# Appendix A. Trap kinetics from photocarrier noise by the system-size expansion

## A.1 The jump process

A volume $\Omega$ of illuminated CdS is modelled by a conduction band, a valence band and one trap level of density $n_t$. The traps are neutral when empty, exchange electrons with the conduction band and do not capture holes. All pairs are created by the light, the carriers are uniformly mixed, and none crosses the boundary. With $N$ free and $M$ trapped electrons, neutrality fixes the number of holes at $N+M$, so the state is $X=(N,M)^T$. The densities are $n=N/\Omega$, $m=M/\Omega$ and $p=n+m$.

The state changes by four Markov jumps. Jump $j$ adds the vector $S_j$ to $X$ and occurs at the rate $\Omega f_j(X/\Omega)$.

| $j$ | Process | $S_j^T$ | $f_j$ |
|---|---|---|---|
| 1 | pair generation | $(1,0)$ | $g$ |
| 2 | recombination | $(-1,0)$ | $rn(n+m)$ |
| 3 | electron capture | $(-1,1)$ | $cn(n_t-m)$ |
| 4 | electron emission | $(1,-1)$ | $\varepsilon m$ |

The $S_j$ are the columns of the stoichiometric matrix $S$. The light sets $g$. The positive constants $r$, $c$, $\varepsilon$ and $n_t$ are the unknowns, to be inferred from the mean electron number and its noise spectrum. The probability of a state obeys the master equation

$$\partial_tP(X,t)=\Omega\sum_j\left[f_j\!\left(\frac{X-S_j}{\Omega}\right)P(X-S_j,t)-f_j\!\left(\frac{X}{\Omega}\right)P(X,t)\right].\tag{A1}$$

## A.2 Expansion in the system size

Van Kampen's expansion takes $\Omega$ large at fixed densities. Its premises are that the $f_j$ are smooth and independent of $\Omega$, and that $P$ is a smooth peak of width of order $\Omega^{1/2}$ around a trajectory $\Omega\phi(t)$ that stays away from the boundaries of the state space. Accordingly we set

$$X=\Omega\phi(t)+\Omega^{1/2}\xi\tag{A2}$$

and write $\Pi(\xi,t)$ for the probability density of $\xi$, which is proportional to $P$. Below, $\nabla$ acts on $\xi$.

At fixed $X$, $\xi$ changes at the rate $-\Omega^{1/2}\dot\phi$. A jump shifts $\xi$ by $\Omega^{-1/2}S_j$. Taylor expansion of this shift and of $f_j(\phi+\Omega^{-1/2}\xi)$ turns (A1) into

$$\partial_t\Pi-\Omega^{1/2}\dot\phi\cdot\nabla\Pi=\sum_j\left[-\Omega^{1/2}S_j\cdot\nabla+\tfrac12(S_j\cdot\nabla)^2+\dots\right]\left[f_j(\phi)+\Omega^{-1/2}\xi\cdot\partial_\phi f_j+\dots\right]\Pi .$$

The terms of order $\Omega^{1/2}$ are proportional to $\nabla\Pi$. They cancel if $\phi$ obeys the macroscopic rate equation

$$\dot\phi=Sf(\phi).\tag{A3}$$

The terms of order $\Omega^0$ give a Fokker–Planck equation with linear drift,

$$\partial_t\Pi=-\nabla\cdot(A\xi\,\Pi)+\tfrac12\sum_{i,l}B_{il}\,\partial_i\partial_l\Pi,\qquad A=S\,\frac{\partial f}{\partial\phi},\qquad B=S\,\mathrm{diag}(f)\,S^T ,\tag{A4}$$

where the Jacobian $A$ and the diffusion matrix $B$ are evaluated at $\phi(t)$. The remaining terms carry at least one factor $\Omega^{-1/2}$, and dropping them is the linear noise approximation.

Multiplying (A4) by $\xi$ or by $\xi\xi^T$ and integrating by parts gives the equations for the mean and for the covariance matrix $C=\langle\xi\xi^T\rangle-\langle\xi\rangle\langle\xi\rangle^T$:

$$\frac{d\langle\xi\rangle}{dt}=A\langle\xi\rangle,\qquad\frac{dC}{dt}=AC+CA^T+B.\tag{A5}$$

The covariance of the particle numbers is $\Omega C$.

## A.3 Spectrum at a stable point

Let $\phi$ be a fixed point of (A3) at which all eigenvalues of $A$ have negative real parts. Then $\langle\xi\rangle$ decays to zero, and $C$ tends to the unique solution of the Lyapunov equation $AC+CA^T=-B$.

By the first of equations (A5), the mean of $\xi(t)$ conditional on $\xi(0)$ is $\exp(At)\,\xi(0)$. The stationary correlation matrix $R(t)=\langle\xi(t)\xi(0)^T\rangle$ is therefore $\exp(At)\,C$ for $t\ge0$, and $R(-t)=R(t)^T$. We define the two-sided spectrum by $G(\omega)=\int_{-\infty}^{\infty}R(t)\exp(-i\omega t)\,dt$. The two half-axes contribute

$$G(\omega)=(-A+i\omega)^{-1}C+C\,(-A^T-i\omega)^{-1}.$$

Taking out the first inverse on the left and the second on the right leaves $C(-A^T-i\omega)+(-A+i\omega)C$ between them. The terms in $\omega$ cancel, and the rest equals $B$ by the Lyapunov equation. Hence

$$G(\omega)=(-A+i\omega)^{-1}\,B\,(-A^T-i\omega)^{-1}.\tag{A6}$$

## A.4 The forward problem for the trap model

With $\phi=(n,m)^T$, equation (A3) reads

$$\dot n=g-rnp-cn(n_t-m)+\varepsilon m,\qquad\dot m=cn(n_t-m)-\varepsilon m.$$

At a fixed point the trap occupancy is $\theta=m/n_t=cn/(\varepsilon+cn)$, and $g=rn(n+m)$. The right side of the last equation rises monotonically from zero to infinity with $n$, so there is one fixed point with positive densities. From here on $n$, $m$ and $p$ denote their values at that point, and $\bar N=\Omega n$.

It is convenient to introduce four rates,

$$a=rp=\frac gn,\qquad b=rn,\qquad k=c(n_t-m),\qquad w=\varepsilon+cn.\tag{A7}$$

The stationary fluxes are $f_1=f_2=an$ and $f_3=f_4=kn$, and (A4) gives

$$A=\begin{pmatrix}-(a+b+k)&w-b\\k&-w\end{pmatrix},\qquad B=2n\begin{pmatrix}a+k&-k\\-k&k\end{pmatrix}.\tag{A8}$$

Direct multiplication shows that

$$A=-\tfrac12BH,\qquad H=\frac1n\begin{pmatrix}1+b/a&b/a\\b/a&b/a+w/k\end{pmatrix}.$$

Both $B$ and $H$ are symmetric and positive definite. Thus $-A$ is similar to the positive definite matrix $\tfrac12H^{1/2}BH^{1/2}$, its eigenvalues are real and positive, and the fixed point is stable. The eigenvalues are distinct, because a diagonalisable $2\times2$ matrix with a double eigenvalue is a multiple of the identity, whereas $k>0$. We order them as $\lambda_1<\lambda_2$. Their sum and product are

$$T=\lambda_1+\lambda_2=a+b+k+w,\qquad D=\lambda_1\lambda_2=(a+b)w+bk.\tag{A9}$$

Since $AH^{-1}=-B/2$ is symmetric, $H^{-1}$ solves the Lyapunov equation:

$$C=H^{-1}=\frac nD\begin{pmatrix}aw+bk&-bk\\-bk&(a+b)k\end{pmatrix}.\tag{A10}$$

The variance of $N$ is therefore $\bar N(1-bw/D)$, which is below the Poisson value $\bar N$.

The observable is the relative fluctuation $(N-\bar N)/\bar N$, equal to that of a photocurrent taken proportional to $N$. Its one-sided spectrum in the frequency $\nu=\omega/2\pi$ is $\Psi(\nu)=2G_{11}/(\Omega n^2)$, normalised so that $\int_0^\infty\Psi\,d\nu$ is the relative variance. The first row of $(-A+i\omega)^{-1}$ is $(w+i\omega,\;w-b)$ divided by $(\lambda_1+i\omega)(\lambda_2+i\omega)$. In (A6), generation and recombination then contribute $2na\,|w+i\omega|^2$ to the numerator, and capture and emission contribute $2nk\,|b+i\omega|^2$. The result is

$$\Psi(\nu)=\frac4{\bar N}\,\frac{\alpha\omega^2+\kappa}{(\omega^2+\lambda_1^2)(\omega^2+\lambda_2^2)},\qquad\alpha=a+k,\qquad\kappa=aw^2+kb^2.\tag{A11}$$

Partial fractions turn this into two Lorentzians with corner frequencies $\nu_i=\lambda_i/2\pi$ and plateaus $W_i$:

$$\Psi(\nu)=\frac{W_1}{1+\nu^2/\nu_1^2}+\frac{W_2}{1+\nu^2/\nu_2^2}.\tag{A12}$$

Over the common denominator both forms have numerators linear in $\omega^2$. They coincide when their high-frequency tails and their values at zero frequency agree, that is, when

$$\alpha=\alpha_1+\alpha_2,\qquad\alpha_i=\tfrac14\bar NW_i\lambda_i^2,\tag{A13}$$

$$\rho\equiv\ln\frac{4\kappa}{\bar ND^2(W_1+W_2)}=0.\tag{A14}$$

## A.5 Data and inversion

The following data are made up for this exercise and rounded to three figures, so the parameters inferred from them belong to the model and are not properties of real CdS. The volume is $\Omega=$ 10⁻⁹ cm³. The photon energy is $E=$ 2.6 eV, above the compiled band gap of CdS, 2.482 eV (Abedi 2022). Each absorbed photon is taken to create one pair, so that an absorbed power $Q$ gives $\Omega g=Q/E$.

| Index | Datum | Value |
|---|---|---|
| 1 | absorbed power $Q$ | 8.46 × 10⁻¹² W |
| 2 | mean electron number $\bar N$ | 2.06 × 10⁴ |
| 3 | lower corner frequency $\nu_1$ | 94.1 Hz |
| 4 | upper corner frequency $\nu_2$ | 1.70 × 10³ Hz |
| 5 | plateau $W_1$ | 6.29 × 10⁻⁸ Hz⁻¹ |
| 6 | plateau $W_2$ | 1.21 × 10⁻⁸ Hz⁻¹ |

Each datum has an independent relative standard error $\sigma=$ 1.0 %, while $\Omega$ and $E$ are treated as free of error. The six data depend on five quantities, $g$ and the four unknowns, so they must satisfy one relation. We solve (A9) and (A13) in closed form and keep (A14) as that relation.

The data give $a=Q/(E\bar N)$, $T$, $D$ and $\alpha$ directly. Then $k=\alpha-a$ and $w=T-\alpha-b$. Inserting these two into the expression for $D$ gives a quadratic equation for $b$,

$$b^2-(T-2a)\,b+D-a(T-\alpha)=0.\tag{A15}$$

An admissible root has $b<a$, because $b/a=n/p<1$. If $T>4a$, the larger root is at least $(T-2a)/2>a$ and is excluded. In that case the inversion is unique:

$$b=\tfrac12(T-2a-\Delta),\qquad\Delta=\sqrt{(T-2a)^2-4D+4a(T-\alpha)}.\tag{A16}$$

The definitions (A7) and the balance $\varepsilon m=kn$ now give, with $n=\bar N/\Omega$,

$$r=\frac bn,\qquad m=n\,\frac{a-b}{b},\qquad\varepsilon=\frac{kn}{m},\qquad\theta=1-\frac\varepsilon w,\qquad c=\frac{\theta w}{n},\qquad n_t=\frac m\theta.\tag{A17}$$

All four unknowns are positive if $0<b<a$, $k>0$ and $w>\varepsilon$.

The tabulated data yield $a=$ 985.9 s⁻¹, $T=$ 1.127 × 10⁴ s⁻¹, $D=$ 6.315 × 10⁶ s⁻² and $\alpha=$ 7223 s⁻¹. The condition $T>4a$ holds, and the excluded root is 9040 s⁻¹. The admissible solution has $b=$ 257 s⁻¹, $k=$ 6240 s⁻¹ and $w=$ 3790 s⁻¹. It meets the positivity conditions and gives the first estimates

- $r=$ 1.25 × 10⁻¹¹ cm³ s⁻¹,
- $c=$ 7.75 × 10⁻¹¹ cm³ s⁻¹,
- $\varepsilon=$ 2200 s⁻¹,
- $n_t=$ 1.39 × 10¹⁴ cm⁻³.

## A.6 Propagation of errors

Let $y_1,\dots,y_6$ be the logarithms of the data in the order of the table, so that the $\delta y_i$ are relative errors. We work to first order in $\delta y$ and evaluate all derivatives at the tabulated data. The directly obtained quantities vary as

$$\delta a=a(\delta y_1-\delta y_2),\qquad\delta T=\lambda_1\delta y_3+\lambda_2\delta y_4,\qquad\delta D=D(\delta y_3+\delta y_4),$$

$$\delta\alpha=\alpha\,\delta y_2+\alpha_1(\delta y_5+2\delta y_3)+\alpha_2(\delta y_6+2\delta y_4).$$

Differentiating (A15), and using $T-2a-2b=\Delta$ and $T-\alpha=b+w$, gives

$$\delta b=\frac{\delta D-(a+b)\,\delta T+a\,\delta\alpha-(w-b)\,\delta a}{\Delta},\qquad\delta k=\delta\alpha-\delta a,\qquad\delta w=\delta T-\delta\alpha-\delta b.\tag{A18}$$

The logarithmic differentials of (A17) complete the chain:

$$\begin{aligned}\delta\ln r&=\delta\ln b-\delta y_2,&\delta\ln m&=\delta y_2+\frac{a}{a-b}\,(\delta\ln a-\delta\ln b),\\\delta\ln\varepsilon&=\delta\ln k+\delta y_2-\delta\ln m,&\delta\ln\theta&=\frac{1-\theta}{\theta}\,(\delta\ln w-\delta\ln\varepsilon),\\\delta\ln c&=\delta\ln\theta+\delta\ln w-\delta y_2,&\delta\ln n_t&=\delta\ln m-\delta\ln\theta.\end{aligned}\tag{A19}$$

The term $\delta\ln\theta$ enters $\delta\ln c$ and $\delta\ln n_t$ with opposite signs and cancels from the relative error of the product $cn_t$.

The residual defined in (A14) varies as

$$\delta\rho=\frac{aw^2(\delta\ln a+2\,\delta\ln w)+kb^2(\delta\ln k+2\,\delta\ln b)}{\kappa}-\delta y_2-2\,\delta\ln D-\frac{W_1\delta y_5+W_2\delta y_6}{W_1+W_2}.\tag{A20}$$

Collecting coefficients, we write the relative errors of $(r,c,\varepsilon,n_t)$ as $J\,\delta y$, with a $4\times6$ matrix $J$, and $\delta\rho=q\cdot\delta y$. Since $\langle\delta y\,\delta y^T\rangle$ is $\sigma^2$ times the identity, the covariance matrix of the logarithms of the parameters is $\sigma^2JJ^T$. The parameter belonging to row $J_i$ has the relative standard error $\sigma|J_i|$, and the residual has the standard error $\sigma|q|$. The table lists the rows of $J$, followed by $q$.

| | $Q$ | $\bar N$ | $\nu_1$ | $\nu_2$ | $W_1$ | $W_2$ | Standard error (%) |
|---|---|---|---|---|---|---|---|
| $\ln r$ | -1.54 | 3.70 | 2.57 | 3.13 | 0.05 | 3.11 | 6.5 |
| $\ln c$ | 5.21 | -18.71 | -5.02 | -11.69 | -0.20 | -12.31 | 26 |
| $\ln\varepsilon$ | -3.60 | 9.02 | 3.51 | 6.51 | 0.09 | 5.34 | 13 |
| $\ln n_t$ | -1.66 | 8.78 | 1.47 | 6.31 | 0.10 | 6.02 | 13 |
| $\rho$ | 1.08 | -5.99 | -2.01 | -3.98 | -0.90 | -4.01 | 8.6 |

The closed-form inversion amplifies $\sigma$ more than fivefold for every parameter, and most strongly for $c$. The plateau $W_1$ enters it through $\alpha_1$, which makes up 1.6 % of $\alpha$; this accounts for the small entries of $J$ in that column.

The rates $a$, $b$, $k$ and $w$ are obtained from the data without $\Omega$. By (A17), a relative error in $\Omega$ would therefore pass unchanged to $r$ and $c$, pass with the opposite sign to $n_t$, and leave $\varepsilon$ unaffected.

## A.7 Use of the redundant relation

The first estimates predict $\Psi(0)=4\kappa/(\bar ND^2)=$ 7.11 × 10⁻⁸ Hz⁻¹, against $W_1+W_2=$ 7.50 × 10⁻⁸ Hz⁻¹ in the data. The residual is $\rho=$ −0.054, whose magnitude is 0.63 of its standard error. The data thus satisfy (A14) within one standard error.

The spectrum $\Psi(\nu)$ is plotted below as given by the tabulated data through (A12), with its two Lorentzians shown separately, and as predicted by (A11) from the first estimates. The two versions share the corner frequencies $\nu_1=$ 94.1 Hz and $\nu_2=$ 1.70 × 10³ Hz and the high-frequency tail, because the inversion uses these. The residual appears as the gap on the low-frequency plateau, where the prediction lies 5.3 % below the data, and the gap closes above $\nu_1$.

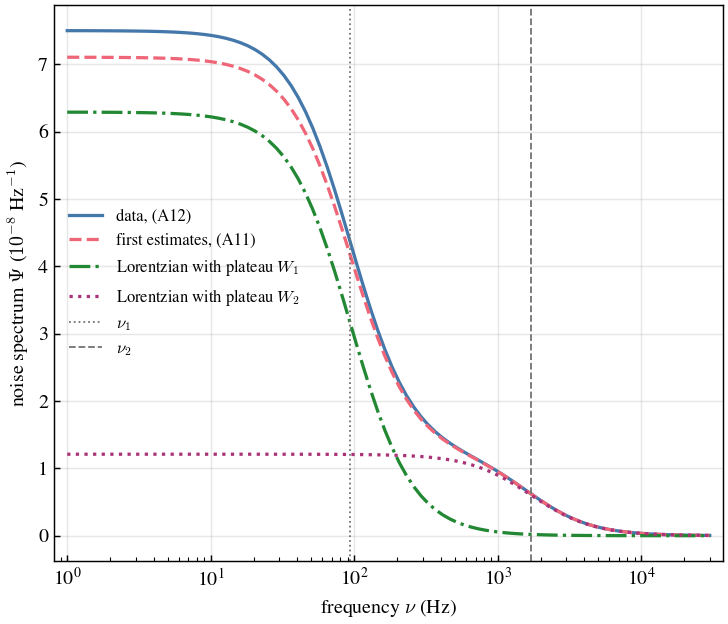

Imposing (A14) brings the zero-frequency level into the estimate. In the method of least squares we seek the correction $z$ to $y$ that minimises $|z|^2/\sigma^2$ under the linearised condition $\rho+q\cdot z=0$. A Lagrange multiplier makes $z$ parallel to $q$, and the condition fixes its length:

$$z=-\frac{\rho\,q}{|q|^2}.\tag{A21}$$

Here $|z|=$ 0.63 %, so no datum moves by as much as its standard error. We multiply each datum by $\exp z_i$ and repeat the inversion (A16)–(A17). The residual recomputed from the adjusted data is −4 × 10⁻⁴.

If the model holds, the true data have $\rho=0$, and the observed residual is $q\cdot\delta y$ to first order. The error of the adjusted data is then $\delta y+z=\Lambda\,\delta y$, where $\Lambda=1-qq^T/|q|^2$ projects onto the directions perpendicular to $q$. Because $\Lambda$ is symmetric and $\Lambda^2=\Lambda$, the covariance matrix of the logarithms of the adjusted parameters is

$$\Sigma=\sigma^2J\Lambda J^T,\qquad\sqrt{\Sigma_{ii}}=\sigma|J_i|\sqrt{1-\cos^2\psi_i},\qquad\cos\psi_i=\frac{J_i\cdot q}{|J_i|\,|q|}.\tag{A22}$$

The adjustment removes the part of each error that is correlated with the residual, and $\cos\psi_i$ is the coefficient of that correlation. The final results are:

| Parameter | First estimate | $\cos\psi_i$ | Adjusted estimate | Standard error after adjustment (%) |
|---|---|---|---|---|
| $r$ (cm³ s⁻¹) | 1.25 × 10⁻¹¹ | -0.967 | 1.20 × 10⁻¹¹ | 1.6 |
| $c$ (cm³ s⁻¹) | 7.75 × 10⁻¹¹ | 0.991 | 8.99 × 10⁻¹¹ | 3.4 |
| $\varepsilon$ (s⁻¹) | 2200 | -0.982 | 2020 | 2.5 |
| $n_t$ (cm⁻³) | 1.39 × 10¹⁴ | -0.988 | 1.31 × 10¹⁴ | 2.0 |

Every row of $J$ is nearly parallel or antiparallel to $q$, and each standard error falls by more than a factor of three. The off-diagonal elements of $\Sigma$ give the remaining correlations; the coefficient between $\ln c$ and $\ln\varepsilon$, for example, is -0.71.

The adjusted solution can be checked against the premise of Section A.2 that the distribution lies away from the boundaries. It has the trap occupancy $\theta=$ 0.477 and, on average, 2.05 × 10⁴ free electrons, 6.23 × 10⁴ filled traps and 6.83 × 10⁴ empty traps. By (A10), the variance of $N$ is 0.849 times its mean, and the standard deviations of $N$ and $M$ are 132 and 157. The nearest of the boundaries $N=0$, $M=0$ and $M=\Omega n_t$ is therefore 155 standard deviations from the mean, so the inferred parameters satisfy that premise.